# The point-charge field in multipoles, and its selection rules

Within one shell of angular momentum $l$, fixed point charges act on an electron as a finite sum $\sum_{k,q}B^k_q\,C^{(k)}_q$ of spherical harmonics, with $k$ even and $k\le 2l$. Besides a common shift, this sum contains at most 14 real parameters for a d shell and 27 for an f shell. The symmetry of the site can lower these numbers.

### Beside "the field of the ligands": premises and sign

Units are SI, $e>0$ is the elementary charge, and $\kappa=e^2/4\pi\varepsilon_0$. Three premises define the model.

1. The nucleus of the central ion is at the origin. A finite number of fixed point charges $-Z_Le$, the ligands, sit at positions $\mathbf R_L$, with distances $R_L>0$ and directions $\Omega_L=(\theta_L,\phi_L)$. They act through the unscreened Coulomb law.
2. The shell consists of $2l+1$ orbitals $\psi_m=u(r)Y_{lm}(\Omega)$, degenerate in the absence of the ligands. They share one real, bounded radial function, with $\int_0^\infty u^2r^2\,dr=1$ and finite moments $\langle r^k\rangle=\int_0^\infty u^2r^{k+2}\,dr$.
3. The ligands are treated in first-order degenerate perturbation theory for one electron. The level shifts are the eigenvalues of the matrix $H_{m'm}=\langle\psi_{m'}|V|\psi_m\rangle$. Mixing with other shells, spin–orbit coupling and the repulsion between electrons of the shell are left out.

The perturbation is

$$V(\mathbf r)=\kappa\sum_L\frac{Z_L}{|\mathbf r-\mathbf R_L|}.\tag{1}$$

This is a potential energy: the electron's charge $-e$ has already been multiplied by the electrostatic potential of the charges $-Z_Le$. An anion has $Z_L>0$ and raises the electron's energy.

The $Y_{kq}$ are orthonormal on the unit sphere and carry the Condon–Shortley phase. The harmonics of rank $k$ in Racah's normalisation are

$$C^{(k)}_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq},\qquad C^{(k)*}_q=(-1)^q\,C^{(k)}_{-q}.\tag{2}$$

In particular, $C^{(k)}_0=P_k(\cos\theta)$ is a Legendre polynomial, and $C^{(0)}_0=1$.

### Beside "expand for $r<R$": the series and the star

Let $\omega$ be the angle between $\mathbf r$ and $\mathbf R_L$. Write $r_<$ and $r_>$ for the smaller and the larger of $r$ and $R_L$, and put $t=r_</r_>$. The law of cosines gives $|\mathbf r-\mathbf R_L|=r_>(1-2t\cos\omega+t^2)^{1/2}$. The reciprocal of the square root is the generating function of the Legendre polynomials, so

$$\frac1{|\mathbf r-\mathbf R_L|}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\omega).\tag{3}$$

Since $|P_k|\le1$, the terms are bounded by those of a geometric series of ratio $t$. The series therefore converges uniformly in the angles at each $r\ne R_L$.

The angle $\omega$ still mixes the coordinates of electron and ligand. The addition theorem of spherical harmonics separates them:

$$P_k(\cos\omega)=\sum_{q=-k}^{k}C^{(k)*}_q(\Omega_L)\,C^{(k)}_q(\Omega).\tag{4}$$

The factor $4\pi/(2k+1)$ that accompanies the $Y_{kq}$ in this theorem has been absorbed by (2). Because the left side is real, the star may stand on either factor. Our convention puts it on the ligand, so that the electron's harmonic is unstarred.

Let $R_{\min}$ be the smallest ligand distance. For $r<R_{\min}$ we have $r_<=r$ for every ligand, and (1), (3) and (4) give

$$V=\sum_{k,q}A^k_q\,r^k\,C^{(k)}_q(\Omega),\qquad A^k_q=\kappa\sum_L\frac{Z_L}{R_L^{k+1}}\,C^{(k)*}_q(\Omega_L).\tag{5}$$

### Beside "$\langle r^k\rangle$": a function becomes a matrix

Equation (5) contains $r^k$. Its mean value appears when a matrix element is taken. That integral runs over all $r$, including $r>R_{\min}$, so we return to (3).

At fixed $r\neq R_L$, uniform convergence allows the angular integral to be done term by term. It produces the matrices

$$(T^k_q)_{m'm}=\int Y^*_{lm'}\,C^{(k)}_q\,Y_{lm}\,d\Omega .$$

The next comment shows that finitely many of them differ from zero, so the radial integral can be done term by term as well. The outcome is

$$H=\sum_{k,q}B^k_q\,T^k_q,\qquad B^k_q=\kappa\sum_LZ_L\,g_k(R_L)\,C^{(k)*}_q(\Omega_L),\tag{6}$$

with the radial integral

$$g_k(R)=\frac1{R^{k+1}}\int_0^Ru^2r^{k+2}\,dr+R^k\int_R^\infty u^2r^{1-k}\,dr.\tag{7}$$

The statement $V=\sum B^k_qC^{(k)}_q$ is thus an equality of matrices within the shell.

Now add a fourth premise: $u$ vanishes for $r\ge R_{\min}$. The second integral in (7) is then zero and the first is $\langle r^k\rangle$. This gives the **moment form**

$$B^k_q=\kappa\sum_LZ_L\,\frac{\langle r^k\rangle}{R_L^{k+1}}\,C^{(k)*}_q(\Omega_L).\tag{8}$$

For an orbital that reaches beyond a ligand, subtraction of (7) shows what the moment form changes:

$$\frac{\langle r^k\rangle}{R^{k+1}}-g_k(R)=\int_R^\infty u^2r^2\left(\frac{r^k}{R^{k+1}}-\frac{R^k}{r^{k+1}}\right)dr\ \ge 0.\tag{9}$$

The bracket is positive for $r>R$, so the moment form overstates the radial factor of such a ligand. The selection rules below concern the angular factors, and they hold for (6) and (8) alike.

### Beside "$k$ even and $k\le2l$": one argument for both rules

The function $r^lY_{lm}$ is a homogeneous polynomial of degree $l$ in $x,y,z$. On the unit sphere, the product $Y^*_{lm'}Y_{lm}$ therefore equals a homogeneous polynomial $F$ of degree $2l$. By the decomposition theorem for homogeneous polynomials,

$$F=h_{2l}+r^2h_{2l-2}+\dots+r^{2l}h_0,$$

where each $h_n$ is homogeneous of degree $n$ and satisfies Laplace's equation. On the unit sphere $h_n$ is a combination of spherical harmonics of rank $n$. The product of two orbitals of the shell thus contains the ranks $0,2,\dots,2l$ and no others. Harmonics of different rank are orthogonal, so

$$T^k_q=0\quad\text{if }k\text{ is odd or }k>2l.\tag{10}$$

The azimuthal integral supplies a further rule. Its integrand is $e^{i(m+q-m')\phi}$, so an element of $T^k_q$ vanishes unless $m'=m+q$.

It is the matrix $T^k_q$ that vanishes in (10), whatever the value of its coefficient. A single ligand on the positive $z$ axis, for example, has $A^k_0=\kappa Z/R^{k+1}$ at every rank, odd ones included. Between shells $l$ and $l'$ the angular integrand has parity $(-1)^{l+l'+k}$. Parity thus allows odd ranks to connect shells of opposite parity, and these are among the elements that premise 3 leaves out.

### Beside "these ranks act": the converse

Rule (10) does not yet say that each remaining rank contributes. Gaunt's formula for the integral of three harmonics expresses the matrix through Wigner $3j$ symbols:

$$(T^k_q)_{m'm}=(-1)^{m'}(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m'&q&m\end{pmatrix}.\tag{11}$$

For $k=2j$ with $0\le j\le l$, the first symbol has the closed form

$$\begin{pmatrix}l&2j&l\\0&0&0\end{pmatrix}=(-1)^{l+j}\,\frac{(2j)!\,(l+j)!}{(j!)^2\,(l-j)!}\sqrt{\frac{(2l-2j)!}{(2l+2j+1)!}},$$

which is not zero. The second symbols obey the orthogonality relation of the $3j$ symbols: the product of two of them, summed over $m'$ and $m$, is $\delta_{kk'}\delta_{qq'}/(2k+1)$. Hence

$$\operatorname{Tr}\big(T^{k\dagger}_q\,T^{k'}_{q'}\big)=N_k\,\delta_{kk'}\delta_{qq'},\qquad N_k=\frac{(2l+1)^2}{2k+1}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2>0.\tag{12}$$

For a d shell, $N_2=2/7$ and $N_4=10/63$. Three consequences follow.

- The allowed matrices are linearly independent. Each coefficient can be recovered from $H$ as $B^k_q=\operatorname{Tr}(T^{k\dagger}_qH)/N_k$.
- Since $T^0_0$ is the unit matrix, every $T^k_q$ with $k>0$ is traceless. The mean of the $2l+1$ level shifts $E_i$, their barycentre, is therefore $B^0_0$, and the higher ranks split the shell about it.
- The trace of the square of the traceless part of $H$ gives a sum rule, in which $k$ runs over $2,4,\dots,2l$:

$$\sum_i(E_i-B^0_0)^2=\sum_{k,q}N_k\,|B^k_q|^2.\tag{13}$$

### Beside "14 and 27": why the parameters are counted as real

The $B^k_q$ are complex, but they are not independent. The factors $Z_L$ and $g_k$ in (6) are real, so (2) implies

$$B^k_{-q}=(-1)^q\,B^{k*}_q.$$

Thus $B^k_0$ is real, the $k$ coefficients with $q>0$ supply two real numbers each, and those with $q<0$ supply nothing new. Rank $k$ carries $2k+1$ real parameters. Summing over $k=2j$ and leaving out the common shift $k=0$ gives

$$\sum_{j=1}^{l}(4j+1)=l(2l+3).\tag{14}$$

This is $5+9=14$ for a d shell and $5+9+13=27$ for an f shell.

A second count confirms the first. In a basis of real orbitals, the real function $V$ has a real symmetric matrix of order $2l+1$. Such a matrix has $(2l+1)(l+1)$ independent elements, and removal of the trace leaves $l(2l+3)$. The two counts agree and the $T^k_q$ are independent, so the allowed coefficients form a complete set of coordinates for the real symmetric matrices of the shell.

### Beside "at most": the choice of axes

The count (14) refers to axes fixed in advance. The rank-2 part $\sum_qB^2_q\,r^2C^{(2)}_q$ is a real quadratic form in $x,y,z$, so a rotation brings it to principal axes, in which the terms $xy$, $xz$ and $yz$ are absent. Because

$$r^2C^{(2)}_{\pm1}=\mp\sqrt{\tfrac32}\;z(x\pm iy),\qquad r^2C^{(2)}_{\pm2}=\sqrt{\tfrac38}\;(x\pm iy)^2,$$

these axes have $B^2_1=0$ and $\operatorname{Im}B^2_2=0$. That makes three real conditions. A rotation acts on the shell as a unitary transformation and leaves the eigenvalues of $H$ unchanged. In the principal axes, at most 11 parameters remain for d and 24 for f, and the other three have gone into the orientation of the axes.

### Beside "totally symmetric": what survives at a symmetric site

Let $G$ be a finite group of rotations and improper rotations about the nucleus, each of which carries every ligand onto a ligand of equal charge. With unit vectors $\mathbf n$ and $\mathbf n_L$ along $\Omega$ and $\Omega_L$, equations (4) and (6) give the rank-$k$ part of the field as

$$f_k(\mathbf n)=\sum_qB^k_q\,C^{(k)}_q(\mathbf n)=\kappa\sum_LZ_L\,g_k(R_L)\,P_k(\mathbf n\cdot\mathbf n_L).$$

For an operation $S$ of $G$ we have $(S^{-1}\mathbf n)\cdot\mathbf n_L=\mathbf n\cdot(S\mathbf n_L)$. The operation permutes ligands of equal $Z_L$ and equal $R_L$, so it reorders the sum without changing it:

$$f_k(S^{-1}\mathbf n)=f_k(\mathbf n).$$

Each rank separately belongs to the totally symmetric representation of $G$. The condition applies to the combination $f_k$, which may contain several values of $q$.

To count the invariant combinations, average the matrices that represent $G$ on the harmonics of rank $k$. The average is the projector onto the invariant functions, and its trace is their number:

$$n_k=\frac1{|G|}\sum_{S\in G}\chi_k(S).\tag{15}$$

Here $|G|$ is the order of the group and $\chi_k(S)$ is the trace of the matrix of $S$. These matrices are real in a basis of real harmonics, so $n_k$ counts real parameters.

A rotation through $\alpha$ about the polar axis multiplies the harmonics by $e^{-iq\alpha}$. A trace does not depend on the choice of axes, so for a rotation about any axis

$$\chi_k(\alpha)=\sum_{q=-k}^ke^{-iq\alpha}=\frac{\sin[(k+\frac12)\alpha]}{\sin(\alpha/2)}.$$

An improper operation is a rotation times the inversion, and the inversion acts as $+1$ on even ranks. For a group that contains the inversion, it therefore suffices to average over its rotations. The traces needed are:

| Rotation | $\chi_2$ | $\chi_4$ | $\chi_6$ |
|---|---|---|---|
| identity | 5 | 9 | 13 |
| half turn | 1 | 1 | 1 |
| third of a turn | −1 | 0 | 1 |
| quarter turn | −1 | 1 | −1 |

The 24 rotations of $O_h$ are the identity, 9 half turns, 8 thirds of a turn and 6 quarter turns. Equation (15) gives

$$n_2=\frac{5+9-8-6}{24}=0,\qquad n_4=\frac{9+9+0+6}{24}=1,\qquad n_6=\frac{13+9+8-6}{24}=1.$$

The same average for other groups gives the following counts, with $n_2+n_4$ parameters for d and $n_2+n_4+n_6$ for f.

| Group | Half, third and quarter turns | $n_2$ | $n_4$ | $n_6$ | d | f |
|---|---|---|---|---|---|---|
| $C_i$ | 0, 0, 0 | 5 | 9 | 13 | 14 | 27 |
| $D_{2h}$ | 3, 0, 0 | 2 | 3 | 4 | 5 | 9 |
| $D_{3d}$ | 3, 2, 0 | 1 | 2 | 3 | 3 | 6 |
| $D_{4h}$ | 5, 0, 2 | 1 | 2 | 2 | 3 | 5 |
| $O_h$ | 9, 8, 6 | 0 | 1 | 1 | 1 | 2 |

The first row shows that a centre of inversion by itself removes no parameter: the odd ranks that it forbids are already inactive by (10).

The result is now complete. Under premises 1–3, the shell feels the common shift $B^0_0$ and the totally symmetric parts of the ranks $2,4,\dots,2l$, with at most $n_2+n_4+\dots+n_{2l}\le l(2l+3)$ real parameters. The coefficients are given by (6), and by (8) when the fourth premise holds as well.

### Beside "$10Dq$": the one parameter of an octahedron

Place six charges $-Ze$ at distance $R$ on the positive and negative coordinate axes, and take $l=2$. A quarter turn about $z$ multiplies $C^{(k)}_q$ by $e^{-iq\pi/2}$, so invariance requires $q$ to be a multiple of 4. The harmonics left to consider are

$$C^{(2)}_0=\tfrac12(3\cos^2\theta-1),\qquad C^{(4)}_0=\tfrac18(35\cos^4\theta-30\cos^2\theta+3),$$

$$C^{(4)}_{\pm4}=\sqrt{\tfrac{35}{128}}\,\sin^4\theta\;e^{\pm4i\phi}.$$

Two ligands have $\cos\theta=\pm1$. The other four have $\cos\theta=0$ and $e^{4i\phi}=1$. The ligand sum of $C^{(2)}_0$ is $2-4\cdot\frac12=0$, as $n_2=0$ demands. The sum of $C^{(4)}_0$ is $2+4\cdot\frac38=\frac72$, and that of $C^{(4)*}_{\pm4}$ is $4\sqrt{35/128}$. Equation (6) becomes

$$B^0_0=6\kappa Z\,g_0(R),\qquad B^4_0=\tfrac72\,\kappa Z\,g_4(R),\qquad B^4_{\pm4}=\sqrt{\tfrac5{14}}\;B^4_0.\tag{16}$$

By (11), the diagonal elements of $T^4_0$ are $6/21$, $-4/21$ and $1/21$ for $|m|=0$, 1 and 2. The matrices $T^4_{\pm4}$ connect $m=\mp2$ with $m'=\pm2$ through the element $\sqrt{70}/21$. Define $b=B^4_0/21$, also written $Dq$. Since $\sqrt{5/14}\,\sqrt{70}=5$, the matrix in the order $m=2,1,0,-1,-2$ is

$$H=B^0_0\,\mathbb 1+b\begin{pmatrix}1&0&0&0&5\\0&-4&0&0&0\\0&0&6&0&0\\0&0&0&-4&0\\5&0&0&0&1\end{pmatrix}.$$

Measure energies from $B^0_0$. The combination $\psi_2+\psi_{-2}$, of shape $x^2-y^2$, has the energy $(1+5)b=6b$, as does $\psi_0$, of shape $3z^2-r^2$. These two form the level $e_g$. The combination $\psi_2-\psi_{-2}$, of shape $xy$, has $(1-5)b=-4b$, as do $\psi_{\pm1}$, which span $xz$ and $yz$. These three form the level $t_{2g}$. The splitting is

$$\Delta=E(e_g)-E(t_{2g})=10b=\tfrac53\,\kappa Z\,g_4(R),\tag{17}$$

which in the moment form reads $\Delta=5\kappa Z\langle r^4\rangle/(3R^5)$.

The barycentre is kept, since $2(6b)+3(-4b)=0$. The sum rule (13) is met too: its left side is $2(6b)^2+3(4b)^2=120b^2$, and its right side is $\frac{10}{63}(21b)^2\left(1+2\cdot\frac5{14}\right)=120b^2$.

Symmetry fixes the pattern of two and three levels but leaves the sign of $b$ open. Eight charges $-Ze$ at the corners of a cube, at the same distance $R$, also have $O_h$ symmetry. Each has $\cos^2\theta=1/3$ and $C^{(4)}_0=-7/18$. Their sum is $-28/9$, so their splitting is $-8/9$ times that of the octahedron.

### Beside the numbers: Ni²⁺ on the octahedral site of MgO

MgO has the rock-salt structure (compiled data listed by Miglio, 2020). A Ni²⁺ ion on an undistorted Mg²⁺ site therefore has six oxygen neighbours along the cubic axes, with symmetry $O_h$. The model keeps these six as point charges and gives the ion the configuration $3d^8$.

Its assumed parameters are a charge number $Z$ = 2, a distance $R$ = 2.1 Å, and an exponent $\zeta$ = 2.5 in the assumed radial function $u\propto r^2e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius. The energies below are those of this model.

With $s=2\zeta r/a_0$, the radial probability is $u^2r^2\,dr=s^6e^{-s}\,ds/6!$. The fourth moment is then

$$\langle r^4\rangle=\frac{10!}{6!}\left(\frac{a_0}{2\zeta}\right)^4,$$

which equals 0.632 Å⁴. The ligands lie at $s_R=2\zeta R/a_0$ = 19.8.

This orbital extends beyond the ligands, so the fourth premise is not met, and (7) measures the effect. Let $\gamma(n,s_R)$ and $\Gamma(n,s_R)$ be the incomplete gamma functions, the integrals of $s^{n-1}e^{-s}$ below and above $s_R$. The two parts of (7) give

$$\eta=\frac{g_4(R)}{\langle r^4\rangle/R^5}=\frac{\gamma(11,s_R)+s_R^9\,\Gamma(2,s_R)}{10!}.$$

Its value is $\eta$ = 0.9948, below 1 as (9) requires. The full radial integral lowers each rank-4 energy by 0.52%. This fraction is larger than the probability of finding the electron beyond $R$, which is $\Gamma(7,s_R)/6!$ = 0.029%.

Of the 14 parameters of a d shell, one is independent here. Equations (16) and (17) give:

| Quantity | Moment form (8) | Full radial integral (7) |
|---|---|---|
| $B^4_0$ (eV) | 1.561 | 1.553 |
| $B^4_{\pm4}$ (eV) | 0.933 | 0.928 |
| $b=Dq$ (meV) | 74.3 | 73.9 |
| $\Delta$ (eV) | 0.743 | 0.739 |
| $\Delta/hc$ (cm⁻¹) | 5990 | 5960 |

Since $b>0$, the level $t_{2g}$ lies lowest. With at most two electrons in each orbital, the lowest sum of one-electron energies belongs to $t_{2g}^6e_g^2$. Measured from $8B^0_0$, it is $6(-4b)+2(6b)=-12b$, or −0.887 eV with the full radial integral.

The ligand distance $R$ is varied in the figure, which shows both forms of the splitting $\Delta$ on a logarithmic scale, with $Z$ = 2 and $\zeta$ = 2.5 held fixed. The moment form falls as $R^{-5}$ and lies above the result of the full radial integral at every distance, as (9) requires. The curves nearly coincide at the assumed $R$ = 2.1 Å and separate at shorter distances, where more of the orbital reaches beyond the ligands.

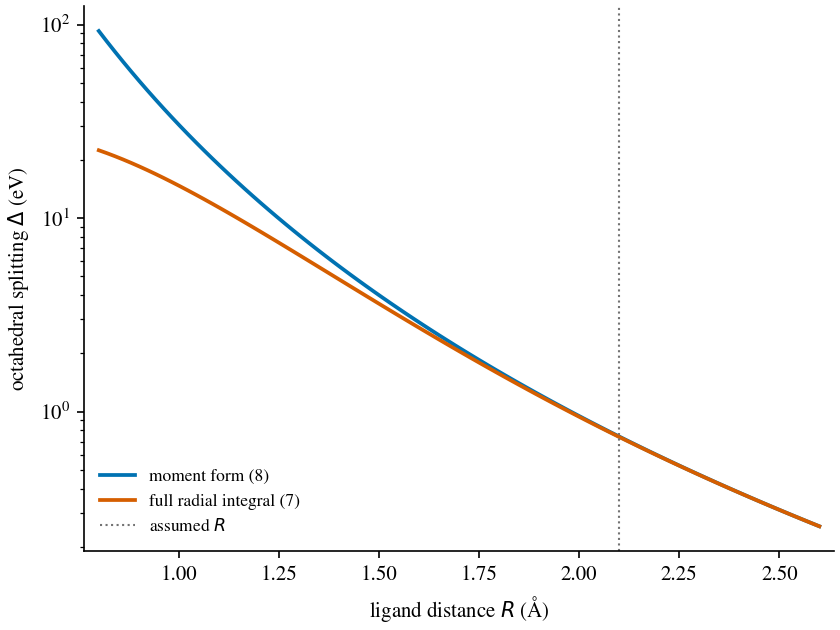

The rank of the surviving term also fixes the response to compression. Under a hydrostatic pressure $p$, Hooke's law for a cubic crystal gives the strain $-p/(c_{11}+2c_{12})$ along each axis. Assume that $R$ follows this strain of the host while $Z$ and $\zeta$ stay fixed. In the moment form $\Delta\propto R^{-5}$, so at $p=0$

$$\frac{d\Delta}{dp}=\frac{5\Delta}{c_{11}+2c_{12}}.$$

With the compiled values $c_{11}$ = 306 GPa and $c_{12}$ = 95 GPa for MgO (listed by Råsander, 2015), the model's splitting of 0.743 eV grows at the rate of 7.49 meV per GPa.